# Eddy-current loss in a lamination: two field modes and the full skin correction

Dear colleague,

The classical eddy-current loss of your sheet and its skin correction can both be obtained from a small matrix problem. Two non-uniform field modes are the smallest set of fixed profiles that gives the classical law and the first skin correction with their exact coefficients. I solve that model first, then the full field equation, and compare the two for a model lamination.

## Conventions and field equation

The sheet occupies $|z|<d/2$ and is infinite in the other two directions. Its conductivity $\sigma$ and permeability $\mu$ are uniform, real and independent of field. Displacement current is left out. Fields are real parts of complex amplitudes times $e^{i\omega t}$, with $\omega=2\pi f$. The magnetic field $H(z)$ lies along $x$ and the electric field $E(z)$ along $y$. The induction averaged over the thickness is sinusoidal with real peak value $B_p$, and this average is held fixed when the frequency changes.

Ampère's and Faraday's laws give

$$\frac{dH}{dz}=\sigma E,\qquad \frac{dE}{dz}=i\omega\mu H .$$

I use the skin depth and the reduced thickness

$$\delta=\frac{1}{\sqrt{\pi f\mu\sigma}},\qquad x=\frac d\delta ,$$

together with the position $u=2z/d$ and the reduced induction $h(u)=\mu H/B_p$. Eliminating $E$ gives

$$h''=w\,h,\qquad w=\frac{i x^2}{2},\qquad \frac12\int_{-1}^{1}h\,du=1 .$$

The drive is the same on both faces, so $h$ is even. Integrating the equation over the thickness gives $h'(\pm1)=\pm w$.

The time-averaged Joule loss per volume is

$$P=\frac1d\int_{-d/2}^{d/2}\frac{\sigma|E|^2}{2}\,dz=\frac{B_p^2}{\sigma\mu^2d^2}\int_{-1}^{1}|h'|^2du .$$

For $x\to0$ the induction is uniform to leading order, so $E=i\omega B_p z$. The first integral then gives the classical loss

$$P_0=\frac{\pi^2\sigma d^2B_p^2f^2}{6}.$$

Dividing the two expressions, with $x^4=\pi^2f^2\mu^2\sigma^2d^4$, defines the correction factor

$$F=\frac{P}{P_0}=\frac{6}{x^4}\int_{-1}^{1}|h'|^2du .$$

## One mode

Multiply $h''=wh$ by an even real test function $v$ and integrate by parts:

$$\int_{-1}^{1}h'v'\,du+w\int_{-1}^{1}hv\,du=2w\,v(1).$$

A finite model restricts $h$ and $v$ to the same few profiles. The constant profile has amplitude 1, because the mean is prescribed. Add one fixed real even profile $\varphi$ of zero mean, so that $h=1+a\varphi$. With $K=\int_{-1}^{1}\varphi'^2du$ and $M=\int_{-1}^{1}\varphi^2du$, the test function $v=\varphi$ gives

$$a=\frac{2w\varphi(1)}{K+wM},\qquad F=\frac{6K\varphi(1)^2}{K^2+x^4M^2/4}.$$

Which profile reproduces the classical law? Zero mean and evenness imply $\varphi(1)=\int_0^1u\varphi'\,du$. The Cauchy–Schwarz inequality then gives

$$\varphi(1)^2\le\int_0^1u^2du\int_0^1\varphi'^2du=\frac K6 .$$

Hence $F\le1$ at $x\to0$, with equality if and only if $\varphi'$ is proportional to $u$. The profile is therefore forced, up to a factor, to be the Legendre polynomial $P_2(u)=(3u^2-1)/2$. It has $\varphi(1)=1$, $K=6$ and $M=2/5$, so

$$F_1=\frac{1}{1+x^4/900}.$$

This single mode is a current that varies linearly through the thickness. Its self-induction reduces the loss.

## Two modes

Now add the Legendre polynomial $P_4(u)=(35u^4-30u^2+3)/8$ and write $h=1+a_2P_2+a_4P_4$. The weak equation becomes

$$\begin{pmatrix}6+\frac{2w}{5}&6\\[2pt]6&20+\frac{2w}{9}\end{pmatrix}\begin{pmatrix}a_2\\a_4\end{pmatrix}=2w\begin{pmatrix}1\\1\end{pmatrix}.$$

The off-diagonal 6 is the overlap of the two current profiles $P_2'$ and $P_4'$. The solution is

$$a_2=\frac{w(315+5w)}{945+105w+w^2},\qquad a_4=\frac{9w^2}{945+105w+w^2}.$$

The loss follows from the surface induction. The weak equation is linear in $v$, so it also holds for $v=h^*$:

$$\int_{-1}^{1}|h'|^2du+w\int_{-1}^{1}|h|^2du=2w\,h^*(1).$$

Since $w$ is imaginary, the real part is $\int|h'|^2du=x^2\,\mathrm{Im}\,h(1)$. Therefore

$$F=\frac{6}{x^2}\,\mathrm{Im}\,h(1).$$

Inserting $h(1)=1+a_2+a_4$ gives the closed form

$$F_2=\frac{9+11y}{9+29y+y^2},\qquad y=\frac{x^4}{1260}.$$

Its expansion begins $F_2=1-2y+\dots=1-x^4/630+\dots$, whereas the one-mode result begins $F_1=1-x^4/900+\dots$.

## The full field

With no restriction on the profile, the even solution with unit mean is

$$h(u)=\frac{q\cosh(qu)}{\sinh q},\qquad q=\frac{(1+i)x}{2},\qquad q^2=w .$$

Its derivative is $h'=q^2\sinh(qu)/\sinh q$. For real $u$,

$$|\sinh(qu)|^2=\frac{\cosh(xu)-\cos(xu)}{2},$$

and $|q|^4=x^4/4$. The loss integral is therefore

$$\int_{-1}^{1}|h'|^2du=\frac{x^4}{4}\int_{-1}^{1}\frac{\cosh(xu)-\cos(xu)}{\cosh x-\cos x}\,du=\frac{x^3}{2}\,\frac{\sinh x-\sin x}{\cosh x-\cos x}.$$

Multiplication by $6/x^4$ gives the general statement

$$\boxed{P=\frac{\pi^2\sigma d^2B_p^2f^2}{6}\;F(x),\qquad F(x)=\frac3x\,\frac{\sinh x-\sin x}{\cosh x-\cos x}}$$

For small $x$ the numerator and denominator expand as

$$\sinh x-\sin x=\frac{x^3}{3}\left(1+\frac{x^4}{840}+\dots\right),\qquad \cosh x-\cos x=x^2\left(1+\frac{x^4}{360}+\dots\right).$$

Their quotient gives

$$F=1-\frac{x^4}{630}+\dots$$

The two-mode model has exactly this coefficient. The one-mode model does not, and its profile was already fixed by the classical limit. This proves that two modes are the smallest number of fixed real profiles that gives both terms.

For large $x$ the ratio of hyperbolic and trigonometric functions tends to 1, so $F\to3/x$. At fixed $d$, $B_p$, $\mu$ and $\sigma$, the loss then grows as $f^{3/2}$ instead of $f^2$. The finite models behave differently in this limit: $F_1\to900/x^4$ and $F_2\to11/y$, both proportional to $x^{-4}$.

Up to what reduced thickness can each finite model stand in for the full field? The correction factors $F_1$, $F_2$ and $F$ are plotted against $x$, the only parameter on which they depend. The one-mode curve drops away first, while the two-mode curve stays close to the full one up to a larger $x$ before it too falls off more steeply.

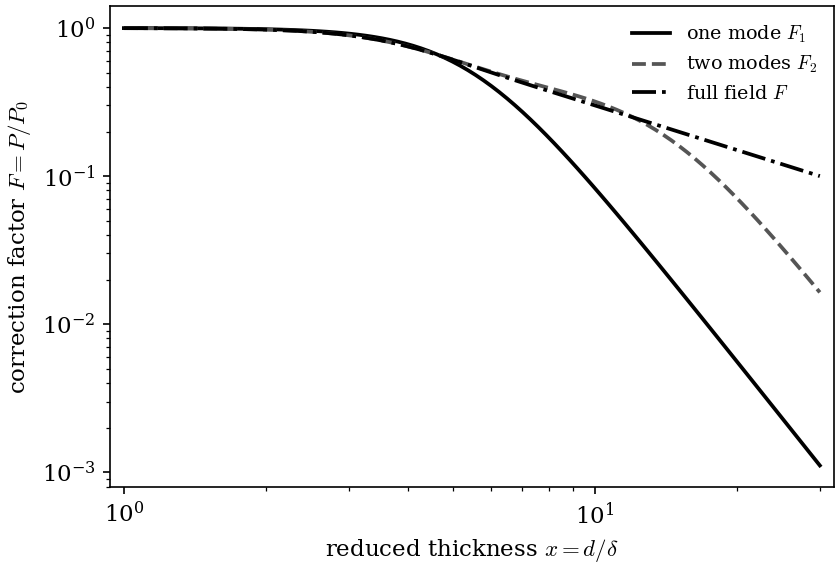

## Numbers for your sheet

Take a model lamination of the silicon-iron kind with thickness 0.35 mm, driven at 50 Hz with $B_p=$ 1 T. I assume a conductivity of 2 × 10⁶ S/m and a relative permeability of 8000. The results below belong to this linear model.

The skin depth at 50 Hz is 0.563 mm, so $x=$ 0.622. The classical loss is $P_0=$ 1008 W/m³. The full correction lowers it by the fraction 2.38 × 10⁻⁴, which is less than one part in a thousand. For this sheet and this drive, the classical formula therefore suffices at that accuracy.

The same sheet at higher frequencies, with the same assumed parameters, separates the three results:

| $f$ (Hz) | $x$ | one mode $F_1$ | two modes $F_2$ | full $F$ |
|---:|---:|---:|---:|---:|
| 50 | 0.622 | 0.99983 | 0.99976 | 0.99976 |
| 500 | 1.97 | 0.98364 | 0.97710 | 0.97711 |
| 2000 | 3.93 | 0.78983 | 0.76235 | 0.76232 |
| 10000 | 8.80 | 0.13068 | 0.36173 | 0.34090 |

In every row the second mode brings the model closer to the full result.

At 2000 Hz the two-mode amplitudes have magnitudes $|a_2|=$ 2.04 and $|a_4|=$ 0.448. The peak induction at the surface is 2.705 times the mean in the two-mode model and 2.706 times the mean in the full solution. The classical loss there is 1.61 × 10⁶ W/m³, and the full loss is 1.23 × 10⁶ W/m³.

To apply the result to another sheet within these premises, compute $x$ from its thickness, conductivity, permeability and frequency. Then multiply $P_0$ by $F(x)$, with $B_p$ the peak of the thickness-averaged induction.